Closed canonical solution for equally spaced levels

1. Premises and conventions

(P1) The one-particle levels are ε_n = n d, with n = 0, 1, 2, … and spacing d > 0. The ladder has no upper end, and each level is a single one-particle state. Fermions are therefore spinless, or all in one spin state.

(P2) The system consists of N ≥ 1 identical particles that do not interact. A many-particle state is specified by the occupation numbers of the levels, and its energy is the sum of the one-particle energies. An occupation number is any non-negative integer for bosons, and 0 or 1 for fermions.

(P3) The system is in canonical equilibrium at a temperature T > 0, with N and d fixed. Statement D replaces this premise by equilibrium with a particle reservoir.

With k the Boltzmann constant, the notation is

β = 1/(kT),  x = d/(kT),  q = e^(−x),  Y = N x = N d/(kT),

so that 0 < q < 1. The partition function is Z = Σ e^(−βE), summed over the many-particle states. The energy is U = −∂(ln Z)/∂β, the entropy is S = k(ln Z + βU), and the heat capacity is C = ∂U/∂T at fixed N and d. The subscripts B and F denote bosons and fermions. The sign ~ means that the ratio of the two sides tends to 1 in the limit named.

2. Statements

A. Partition functions. For every N and T,

Z_B = ∏_{j=1..N} 1/(1 − q^j),  (1)

Z_F = q^(N(N−1)/2) ∏_{j=1..N} 1/(1 − q^j).  (2)

B. Thermodynamic functions. Let E₀ be the ground-state energy, which is 0 for bosons and N(N − 1)d/2 for fermions. For both kinds of particle,

U = E₀ + Σ_{j=1..N} j d/(e^(jx) − 1),  (3)

S/k = Σ_{j=1..N} [ jx/(e^(jx) − 1) − ln(1 − e^(−jx)) ],  (4)

C/k = Σ_{j=1..N} f(jx),  with f(y) = y²/[4 sinh²(y/2)] and f(0) = 1.  (5)

Bosons and fermions with the same N, d and T thus have the same entropy and the same heat capacity.

C. Linear heat capacity and its constant term. For every N and T,

C/k = π²/(3x) − 1/2 + r(x) − t_N(x).  (6)

The remainder r does not depend on N and is given by

r(x) = (8π²/x) Σ_{p≥1} Σ_{l≥1} l (2π²pl/x − 1) e^(−4π²pl/x),  (7)

so that r ~ (16π⁴/x²) e^(−4π²/x) as x → 0. The remainder t_N is positive and obeys

e^(−x) G(Y)/x ≤ t_N ≤ G(Y)/[x (1 − e^(−Y))²],  with G(Y) = (Y² + 2Y + 2) e^(−Y).  (8)

Consequently

C ≈ (π²/3) k (kT/d) − k/2  for d ≪ kT ≪ N d.  (9)

The two inequalities stand here for the limit x → 0 with G(Y)/x → 0, in which the difference between the two sides of (9) tends to zero.

D. Origin of the term −k/2 for fermions. Let the fermions exchange particles with a reservoir of chemical potential μ = (N − 1/2)d. This value lies midway between the highest filled and the lowest empty level of the N-fermion ground state. Let M be the fluctuating particle number and C_G the grand canonical heat capacity at fixed mean number ⟨M⟩. In the limit N → ∞ at fixed x, ⟨M⟩ − N tends to zero and

(C_G − C)/k → 1/2 + s(x),  (10)

where s ~ (8π⁴/x²) e^(−2π²/x) as x → 0. In this limit, followed by x → 0, C_G equals (π²/3) k (kT/d) with no constant term. The term −k/2 in (9) is therefore the correction that comes from fixing the number of fermions.

3. Proof of A

Bosons. By (P2), a state is specified by the list of the levels that the particles occupy, without regard to their order. Writing the list in descending order represents each state once:

n₁ ≥ n₂ ≥ … ≥ n_N ≥ 0,  E = d (n₁ + n₂ + … + n_N).

The inequalities couple the sums over the n_j. They are removed by passing to the differences

a_j = n_j − n_(j+1) for j < N,  a_N = n_N.

Each a_j is a non-negative integer. Conversely, any N non-negative integers a_j give one ordered list through

n_j = a_j + a_(j+1) + … + a_N.

The states therefore correspond one to one to the sets (a₁, …, a_N), with no constraint between the members. The number a_j occurs once in each of n₁, …, n_j and in no later entry, so it is counted j times in the energy:

E = w d,  w = Σ_{j=1..N} j a_j.  (11)

The Boltzmann factor is q^w, which is a product of one factor for each j. All terms are positive, so the sum over states may be taken one variable at a time:

Z_B = ∏_{j=1..N} [ Σ_{a≥0} q^(ja) ].

Each bracket is a geometric series of ratio q^j < 1, with the sum 1/(1 − q^j). This proves (1).

Fermions. No level is occupied twice, so the ordered list descends strictly:

n₁ > n₂ > … > n_N ≥ 0.

The ground state has n_j = N − j. Subtract it from the list by defining

n′_j = n_j − (N − j).

Then n′_j − n′_(j+1) = n_j − n_(j+1) − 1 ≥ 0 and n′_N = n_N ≥ 0, so the primed list is a boson list. Conversely, adding N − j to the j-th entry of any boson list makes it descend strictly. The map is thus one to one between all fermion states and all boson states of the same N. The energies of corresponding states differ by

d Σ_{j=1..N} (N − j) = N(N − 1)d/2,

which is the same for every state. The fermion spectrum is consequently

E = N(N − 1)d/2 + w d,  (12)

with w and its multiplicities as in (11). Every Boltzmann factor acquires the common factor q^(N(N−1)/2), and (2) follows. In both cases w d is the excitation energy above the ground state.

4. Proof of B

Equations (1) and (2) combine into

ln Z = −βE₀ − Σ_{j=1..N} ln(1 − e^(−jx)).

Since x = βd, the derivative of ln(1 − e^(−jx)) with respect to β is j d/(e^(jx) − 1). Inserting this in U = −∂(ln Z)/∂β gives (3).

In S/k = ln Z + βU, the term −βE₀ of ln Z cancels the term +βE₀ of βU. What remains is (4), which contains no reference to the statistics.

For the heat capacity, E₀ does not depend on T, and ∂x/∂T = −x/T. With d/T = kx, one term of (3) gives

∂/∂T [ j d/(e^(jx) − 1) ] = k (jx)² e^(jx)/(e^(jx) − 1)².

The identity (e^y − 1)² = 4 e^y sinh²(y/2) turns the right side into k f(jx), which proves (5).

The cancellation of E₀ also settles the choice of energy zero. Adding a constant ε to every level adds Nε to E₀ and to U, and leaves S and C unchanged.

Two limits at fixed N follow from (5). As x → ∞, f(jx) ~ (jx)² e^(−jx), so the term j = 1 dominates and C ~ k x² e^(−x). As x → 0, each of the N terms tends to 1 and C → N k.

5. Proof of C

Write the finite sum (5) as an infinite sum less its tail:

C/k = Σ_{j≥1} f(jx) − t_N,  t_N = Σ_{j≥N+1} f(jx).  (13)

The infinite sum. The function f is even and smooth on the real axis, and it decays exponentially together with its derivatives. The Poisson summation formula therefore applies:

Σ_{j=−∞..∞} f(jx) = (1/x) Σ_{p=−∞..∞} Φ(2πp/x),

where Φ(ω) = ∫ f(y) e^(iωy) dy, taken over the whole real axis. Both f and Φ are even. The left side is f(0) plus twice the required sum, and f(0) = 1. Halving both sides gives

Σ_{j≥1} f(jx) = Φ(0)/(2x) − 1/2 + (1/x) Σ_{p≥1} Φ(2πp/x).  (14)

The constant −1/2 is half of the term j = 0, which the Poisson formula contains and the heat capacity lacks.

To find Φ(0), expand f for y > 0:

f(y) = y² e^(−y)/(1 − e^(−y))² = y² Σ_{l≥1} l e^(−ly).  (15)

The terms are positive and may be integrated one by one. With ∫₀^∞ y² e^(−ly) dy = 2/l³ and Σ_{l≥1} 1/l² = π²/6,

Φ(0)/2 = ∫₀^∞ f(y) dy = 2 Σ_{l≥1} 1/l² = π²/3.

The first term of (14) is therefore π²/(3x).

For ω > 0, evaluate Φ by the residue theorem on a rectangle in the upper half-plane whose top side lies at Im y = (2L + 1)π, with L an integer. The vertical sides contribute nothing when they are moved to infinity, because f decays exponentially with |Re y|. On the top side |sinh(y/2)| = cosh(Re y/2) and |e^(iωy)| = e^(−(2L+1)πω), so its contribution vanishes as L → ∞.

The enclosed poles lie at y_l = 2πil, with l = 1, 2, …. Near each of them, 4 sinh²(y/2) equals (y − y_l)² up to terms of fourth order in y − y_l. The residue is then the derivative of y² e^(iωy) at y_l:

(2y_l + iω y_l²) e^(iωy_l) = 4πi l (1 − πωl) e^(−2πωl).

Multiplying by 2πi and summing over the poles gives

Φ(ω) = 8π² Σ_{l≥1} l (πωl − 1) e^(−2πωl).

With ω = 2πp/x, the last term of (14) becomes the double series (7). Equations (13) and (14) then give (6). In (7), every term other than p = l = 1 has an exponent at least twice as large in magnitude. That term therefore dominates as x → 0, and r ~ (16π⁴/x²) e^(−4π²/x), which tends to zero.

The tail. The ratio sinh(y/2)/(y/2) increases for y > 0, because its power series has positive coefficients. Hence f decreases. Each f(jx) then lies between the mean of f over the interval of length x to its right and the mean over the interval of length x to its left. Summing over j ≥ N + 1 gives

(1/x) ∫_{Y+x}^∞ f(y) dy ≤ t_N ≤ (1/x) ∫_Y^∞ f(y) dy.

For y ≥ Y, the first form in (15) shows that

y² e^(−y) ≤ f(y) ≤ y² e^(−y)/(1 − e^(−Y))².

Two integrations by parts give ∫_Y^∞ y² e^(−y) dy = G(Y), and the upper bound in (8) follows. The lower bound comes out as G(Y + x)/x. The polynomial factor of G increases with its argument, so G(Y + x) ≥ e^(−x) G(Y), which completes (8).

The range of (9). Let x → 0, so that r → 0. If G(Y)/x → 0, then G(Y) → 0 and hence Y → ∞, and the upper bound in (8) forces t_N → 0. This proves (9). Conversely, the lower bound shows that t_N cannot vanish unless G(Y)/x does, so the condition is necessary as well as sufficient. In particular, at a fixed value of kT/(Nd), however small, t_N grows in proportion to 1/x as x → 0 and eventually exceeds 1/2. For the constant in (9) to be the leading correction, Nd/(kT) has to grow with kT/d fast enough that Y² e^(−Y) ≪ x.

6. Proof of D

Heat capacity at fixed mean number. In the grand canonical ensemble, a state with energy E and particle number M has a probability proportional to e^(−βE + γM), where γ = βμ. Write cov(A, B) = ⟨AB⟩ − ⟨A⟩⟨B⟩ and var A = cov(A, A). Differentiating the normalised probabilities gives, for a quantity A that has a fixed value in each state,

∂⟨A⟩/∂β = −cov(A, E),  ∂⟨A⟩/∂γ = cov(A, M).

To keep ⟨M⟩ fixed, γ must change with β at the rate cov(E, M)/var M. Along this path ⟨E⟩ changes with β at the rate −var E + cov(E, M)²/var M. Since ∂β/∂T = −kβ²,

C_G = kβ² [ var E − cov(E, M)²/var M ].  (16)

The bracket is the minimum of var(E − λM) over all real λ. It is therefore unchanged when a constant or a multiple of M is added to E. The same differentiation at fixed particle number gives the canonical relation C = kβ² var E, which by (12) is C/k = x² var w.

Separation of the number fluctuation. Put m = M − N. By (12), a state of M fermions has E = M(M − 1)d/2 + w d. With μ = (N − 1/2)d, completing the square gives

E − μM = d (K − N²/2),  K = m²/2 + w.

The probability of the state is proportional to e^(−xK), and by the invariance just shown (16) becomes

C_G/k = x² [ var K − cov(K, m)²/var m ].  (17)

Let Ω_M(w) be the number of M-fermion states with excitation energy w d. It counts the solutions of Σ_{j=1..M} j a_j = w, and is taken as zero for M < 0. The pair (m, w) has the statistical weight

e^(−xm²/2) Ω_(N+m)(w) q^w.

The count Ω_M(w) does not decrease with M. It reaches a final value Ω(w) once M ≥ w, because a_j must vanish for j > w. By (1),

Σ_{w≥0} Ω(w) q^w = ∏_{j≥1} 1/(1 − q^j).

This product converges for every q < 1, since Σ q^j does. The power series on the left therefore also converges when its terms are multiplied by any power of w.

As N → ∞ at fixed x, each weight thus rises to e^(−xm²/2) Ω(w) q^w, and these limiting weights have finite moments of all orders. By the dominated convergence theorem, all moments of m and w tend to those of the limiting distribution. The same argument shows that the canonical distribution of w tends to the one with weights Ω(w) q^w, moments included.

In the limiting distribution m and w are independent, because the weight is a product. The distribution of m is even, so ⟨m⟩ = 0, which proves that ⟨M⟩ − N → 0. Independence and evenness also give cov(K, m) = 0 and var K = var(m²/2) + var w. The term x² var w in (17) is the limit of the canonical C/k, so

(C_G − C)/k → x² var(m²/2) = x² ∂²(ln θ)/∂x²,  (18)

where θ(x) = Σ_{m=−∞..∞} e^(−xm²/2).

The Gaussian sum. The Fourier transform of e^(−xy²/2) with respect to y is √(2π/x) e^(−ω²/(2x)). The Poisson formula then gives

θ(x) = √(2π/x) [ 1 + 2 Σ_{p≥1} e^(−2π²p²/x) ].

The prefactor contributes −(1/2) ln x and a constant to ln θ, and x² times the second derivative of −(1/2) ln x is 1/2. The bracket contributes

s(x) = x² ∂²/∂x² ln[ 1 + 2 Σ_{p≥1} e^(−2π²p²/x) ].

As x → 0 the leading term of the logarithm is 2e^(−2π²/x). It gives (8π²/x)(π²/x − 1) e^(−2π²/x), so s ~ (8π⁴/x²) e^(−2π²/x). This proves (10).

By (8), t_N → 0 as N → ∞ at fixed x. Adding (6) and (10) then gives

C_G/k → π²/(3x) + r(x) + s(x),

in which the two constants have cancelled. This completes the proof of D.

The same function θ gives the size of the number fluctuation: ⟨m²⟩ = −2 ∂(ln θ)/∂x ~ 1/x = kT/d as x → 0. The term m²d/2 then carries the mean energy kT/2 and the heat capacity k/2. Fixing the particle number sets m = 0 and removes this contribution.

A form for finite N. The grand canonical weight is also a product over the levels, so their occupations are independent. Put u_n = β(ε_n − μ) = (n − N + 1/2)x. Level n has the mean occupation 1/(e^(u_n) + 1), and the variance of its occupation is g_n = 1/[4 cosh²(u_n/2)]. The quantity β(E − μM) is the sum of the occupations weighted by u_n. Using it in (16) gives

var M = Σ g_n,  C_G/k = Σ u_n² g_n − (Σ u_n g_n)²/Σ g_n,  (19)

with all sums over n ≥ 0.

7. Numerical illustration: ⁴⁰K fermions in a harmonic tube

Take N = 100 atoms of ⁴⁰K in one spin state at T = 50 nK. The model treats them as non-interacting fermions whose transverse motion is confined to its ground state. The axial potential is harmonic, with an assumed frequency ν = 200 Hz. The axial levels are (n + 1/2)hν, with h the Planck constant. The axial and transverse zero-point energies shift all levels equally and, by Section 4, drop out of S and C. With energies measured from the lowest level, (P1) to (P3) hold with d = hν. The results below are those of this model.

The spacing corresponds to d/k = 9.60 nK. Hence kT/d = 5.209 and Y = Nd/(kT) = 19.20. The ground-state energy is E₀ = 4950 d, and the sums (3) to (5) give

U − E₀ = 42.07 d,  S = 14.89 k,  C = 16.6374 k.

By statement B, the same three values hold for 100 bosons on this ladder.

The linear term of (9) is 17.1374 k, and subtracting k/2 leaves 16.6374 k. The bounds (8) place t_N between 8.09 × 10⁻⁶ and 9.80 × 10⁻⁶, and direct summation of the tail gives 8.98 × 10⁻⁶.

For the same tube in contact with a reservoir at μ = (N − 1/2)d, the mean number is ⟨M⟩ = 100.0000. Equation (19), which does not use the product formula, gives var M = 5.209, in agreement with kT/d, and C_G = 17.1374 k. The difference C_G − C = 0.5000 k is the fixed-N correction of statement D.

The table compares the sum (5) with the formula (9) for this tube at four temperatures.

T (nK)    kT/d    Nd/(kT)    C/k from (5)    C/k from (9)
2    0.208    480    0.1992    0.1855
10    1.04    96.0    2.9275    2.9275
50    5.21    19.2    16.6374    16.6374
200    20.8    4.80    62.1623    68.0497

In the two middle rows, (5) and (9) differ by less than one part in 10⁵. At 2 nK, kT is smaller than d, and the sum exceeds (9) by the remainder r = 0.0137 of (7). At 200 nK, kT is still smaller than Nd, but the tail t_N = 5.89 is larger than the constant 1/2, and the sum falls below (9) by that amount.

The heat capacity joins the line (9), which lies k/2 below the linear term alone, and follows it to higher temperatures the more particles there are, until the tail t_N bends it away towards Nk. The figure shows the sum (5) against T for the same tube, with d/k = 9.60 nK, holding only N = 5, 10 or 20 atoms, so that the offset and the bend are visible on one scale. At the lowest temperatures the three curves coincide and lie above (9) by the remainder r, which does not depend on N.

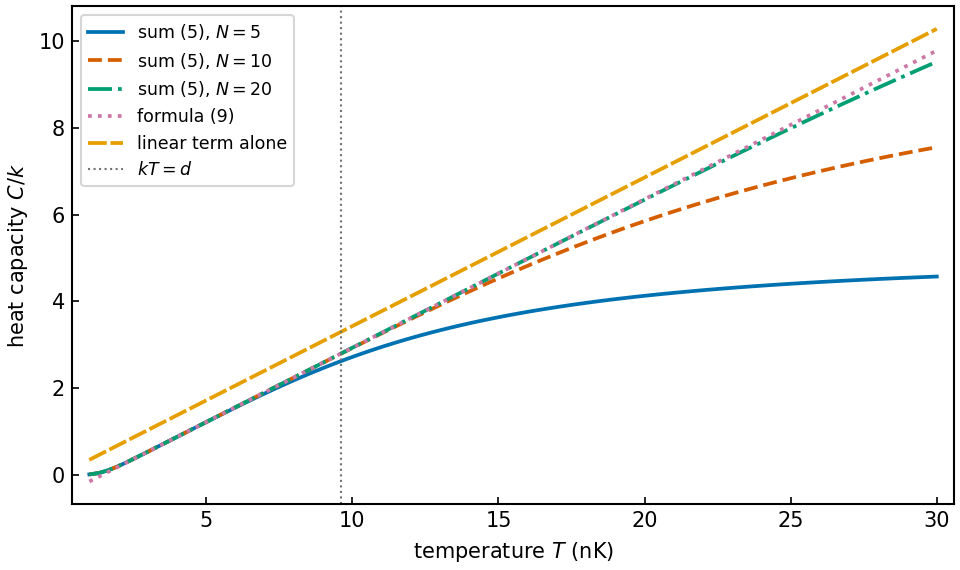

